# Spin-rinse residence time: the assumption of inertia-free flow

## Statement

A liquid of kinematic viscosity $\nu$ is fed at a steady volume rate $Q$ to a horizontal wafer rotating at angular speed $\omega$. If the convective and Coriolis accelerations in the frame of the wafer are neglected, the film thickness at radius $r$ is

$$h_0(r)=\left[\frac{3\nu Q}{2\pi\omega^2r^2}\right]^{1/3},$$

and the residence time between the radii $r_0$ and $R$ is

$$t_0=\frac{3\pi}{2Q}\left[\frac{3\nu Q}{2\pi\omega^2}\right]^{1/3}\left(R^{4/3}-r_0^{4/3}\right).$$

The assumption examined here is that neglect. The neglected inertia has two parts, the convective acceleration and the Coriolis acceleration. Both enter at the same order, so they have to be restored together. The first correction is governed by

$$\varepsilon(r)=\frac{\omega^2h_0^4}{\nu^2}=\left(\frac{\ell}{r}\right)^{8/3},\qquad \ell=\left[\frac{3Q}{2\pi\sqrt{\omega\nu}}\right]^{1/2}.$$

To first order in $\varepsilon$,

$$h=h_0\left(1+\frac{62}{315}\,\varepsilon\right),\qquad t=t_0(1+\delta),\qquad \delta=\frac{62}{315}\left(\frac{\ell^2}{r_0R}\right)^{4/3}.$$

The correction is positive: inertia thickens the film and lengthens the residence time. The relative change of the time equals the relative change of the thickness at the geometric mean radius $\sqrt{r_0R}$.

For a 200 mm wafer at 500 rpm, fed with 0.5 L/min, take a model rinse liquid with an assumed kinematic viscosity of 1.0 mm²/s and an assumed inner radius $r_0$ of 30 mm. Then $t_0$ is 0.237 s and $\delta$ is 2.05 %, which adds 4.87 ms.

## Conventions and premises

The flow is described in the frame rotating with the wafer. The coordinate $z$ is the height above the wafer; $u$, $v$ and $w$ are the radial, azimuthal and vertical velocities relative to it. Positive $v$ points in the direction of rotation.

The residence time is the liquid volume between $r_0$ and $R$ divided by the feed rate:

$$t=\frac{2\pi}{Q}\int_{r_0}^{R}r\,h(r)\,dr.$$

This is also the transit time at the depth-averaged radial velocity $Q/(2\pi rh)$.

These premises are kept throughout:

- The flow is steady, laminar and axisymmetric, and the liquid is Newtonian with constant properties.
- The film is thin, so terms of relative order $(h/r)^2$ are dropped.
- Pressure gradients along the film, from gravity or surface tension, are dropped.
- The liquid does not slip on the wafer, and the gas exerts no shear on the free surface.
- From $r_0$ outwards the flow follows the expansion below, with no remaining trace of the way the liquid was delivered.

## Where the assumption enters

Under these premises the radial and azimuthal momentum equations are

$$u\,\partial_ru+w\,\partial_zu-\frac{v^2}{r}-2\omega v-\omega^2r=\nu\,\partial_z^2u,$$

$$u\,\partial_rv+w\,\partial_zv+\frac{uv}{r}+2\omega u=\nu\,\partial_z^2v.$$

The inertia-free result deletes every term on the left of the radial equation except $-\omega^2r$. What remains is $\nu\,\partial_z^2u=-\omega^2r$. With $u=0$ at $z=0$, $\partial_zu=0$ at $z=h$, and $\eta=z/h$, its solution is

$$u_0=\frac{\omega^2rh^2}{\nu}f(\eta),\qquad f=\eta-\frac{\eta^2}{2}.$$

Since $\int_0^1f\,d\eta=1/3$, the volume rate through a circle of radius $r$ is

$$Q=\frac{2\pi\omega^2r^2h^3}{3\nu}.$$

Solving for $h$ gives $h_0$. Inserting $h_0\propto r^{-2/3}$ in the definition of $t$ leaves the integral of $r^{1/3}$, which gives $t_0$. The assumption therefore enters at one place, the radial force balance, and reaches the time through the thickness.

## Proof of the first correction

### Convective acceleration

To leading order $h\propto r^{-2/3}$, so $rh^2\propto r^{-1/3}$ and $u_0\propto r^{-1/3}f(\eta)$. Continuity, $\partial_r(ru)/r+\partial_zw=0$ with $w=0$ on the wafer, gives

$$w_0=u_0\,\eta\,\frac{dh}{dr}.$$

A liquid element thus moves at constant $\eta$. Its radial acceleration is $u_0$ times the radial derivative of $u_0$ at constant $\eta$:

$$u_0\,\partial_ru_0+w_0\,\partial_zu_0=-\frac{u_0^2}{3r}.$$

The element slows down as it moves outwards.

### Coriolis acceleration

The leading azimuthal balance is $\nu\,\partial_z^2v_0=2\omega u_0$. With no slip at the wafer and no shear at the surface,

$$v_0=2\omega r\,\varepsilon\,g(\eta),\qquad g=\frac{\eta^3}{6}-\frac{\eta^4}{24}-\frac{\eta}{3}.$$

The derivative $g'=\eta^2/2-\eta^3/6-1/3$ rises from $-1/3$ at the wafer to zero at the surface. Hence $g$ is negative inside the film, and the liquid lags behind the wafer. The term $2\omega v_0$ then reduces the outward drive.

Two terms can be left out at this order. The ratio of $v_0^2/r$ to $\omega^2r$ is $4\varepsilon^2g^2$. The convective terms of the azimuthal equation sum to $-2u_0v_0/(3r)$, which is $-2\varepsilon g/3$ times the retained term $2\omega u_0$; they change $v$ at relative order $\varepsilon$ and $u$ at relative order $\varepsilon^2$.

### Corrected velocity and flux

Write $u=u_0+u_1$, where $u_0$ contains the corrected thickness $h$. The first-order radial equation is

$$\nu\,\partial_z^2u_1=-\frac{u_0^2}{3r}-2\omega v_0.$$

With $u_1=(\omega^2rh^2/\nu)\,\varepsilon\,s(\eta)$ it becomes

$$s''=-\left(\frac{f^2}{3}+4g\right),\qquad s(0)=0,\quad s'(1)=0.$$

Two integrations give

$$s=-\frac{22\eta}{45}+\frac{2\eta^3}{9}-\frac{\eta^4}{36}-\frac{\eta^5}{60}+\frac{\eta^6}{360}.$$

The flux needs the integral of $s$. Because $f''=-1$, $f(0)=0$ and $f'(1)=0$, integration by parts separates the two causes:

$$\int_0^1s\,d\eta=\frac13\int_0^1f^3\,d\eta+4\int_0^1gf\,d\eta=\frac{6}{315}-\frac{68}{315}=-\frac{62}{315}.$$

The first part is convective and raises the flux at given thickness. The second part is the Coriolis effect and lowers it. Adding the leading integral $1/3$ gives

$$Q=\frac{2\pi\omega^2r^2h^3}{3\nu}\left(1-\frac{62}{105}\,\varepsilon\right).$$

At fixed $Q$ the factor $h^3$ must rise by the relative amount $62\varepsilon/105$. The thickness rises by one third of that, which proves the stated formula for $h$.

### Corrected residence time

The added time is

$$t-t_0=\frac{2\pi}{Q}\,\frac{62}{315}\int_{r_0}^{R}r\,h_0\,\varepsilon\,dr.$$

Here $r h_0\varepsilon\propto r^{-7/3}$, whereas $r h_0\propto r^{1/3}$. With $h_0=Cr^{-2/3}$ and $\varepsilon=\ell^{8/3}r^{-8/3}$, the two integrals are

$$\int_{r_0}^{R}r h_0\,dr=\frac{3C}{4}\left(R^{4/3}-r_0^{4/3}\right),$$

$$\int_{r_0}^{R}r h_0\varepsilon\,dr=\frac{3C\,\ell^{8/3}}{4}\left(r_0^{-4/3}-R^{-4/3}\right).$$

Their quotient is $\ell^{8/3}/(r_0R)^{4/3}$, because

$$r_0^{-4/3}-R^{-4/3}=\frac{R^{4/3}-r_0^{4/3}}{(r_0R)^{4/3}}.$$

Multiplication by $62/315$ gives $\delta$. ∎

## Size in the model rinse

The inertial length $\ell$ is 23.4 mm. The table gives the inertia-free thickness, the expansion parameter and the first thickness correction at three radii.

| $r$ (mm) | $h_0$ (µm) | $\varepsilon$ | $62\varepsilon/315$ (%) |
|---|---|---|---|
| 30 | 117 | 0.518 | 10.2 |
| 50 | 83.4 | 0.133 | 2.61 |
| 100 | 52.6 | 0.0209 | 0.412 |

The residence time changes from 0.2375 s to 0.2424 s. Of the relative change, the Coriolis part contributes +2.25 % and the convective part −0.198 %. Restoring the convective acceleration alone would therefore give a correction of the wrong sign.

The added time is concentrated near the feed. The annulus from 30 mm to 50 mm supplies 24.5 % of $t_0$ but 61.8 % of $t-t_0$.

These values are the first term of an expansion in $\varepsilon$, evaluated for the model liquid and the assumed inner radius. They are not the complete inertial solution.

## Consequences for use

**Local tolerance.** The first thickness correction falls as $r^{-8/3}$. It equals a chosen fraction $\tau$ at

$$r_\tau=\ell\left(\frac{62}{315\,\tau}\right)^{3/8}.$$

For $\tau$ equal to 5 %, $r_\tau$ is 39.2 mm in the model rinse. Outside this radius the first correction to the thickness is smaller than the tolerance.

The plot below shows the first thickness correction and its two parts against radius, for 500 rpm, a feed of 0.5 L/min and a kinematic viscosity of 1.0 mm²/s. The total falls steeply from the inner radius outwards and crosses the tolerance $\tau$ at $r_\tau$. The positive Coriolis part outweighs the small negative convective part at every radius.

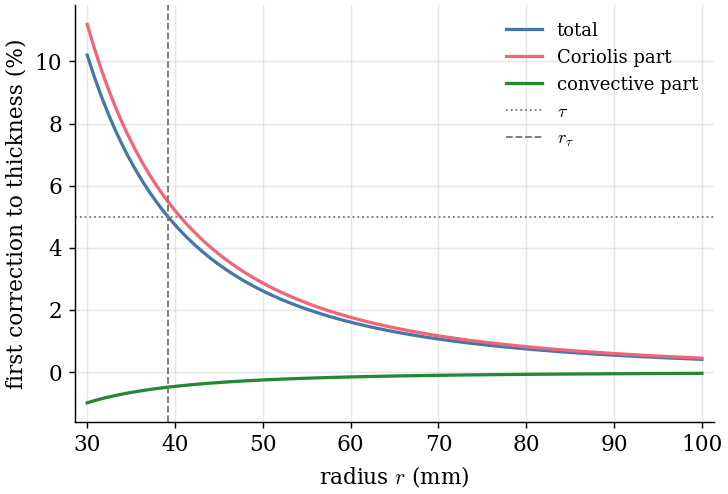

**Operating conditions.** At fixed radii,

$$\delta\propto Q^{4/3}\,\omega^{-2/3}\,\nu^{-2/3}.$$

Doubling the feed multiplies $\delta$ by 2.52; doubling the speed multiplies it by 0.630. Faster rotation weakens the correction because the thinner film strengthens viscous friction by more than the Coriolis and convective terms gain from the speed.

**Scaling of the time.** The inertia-free time varies as $Q^{-2/3}$, while the added time varies as $Q^{2/3}$. Within the first-order formula, a higher feed rate thus shortens the residence time by less than the inertia-free law predicts.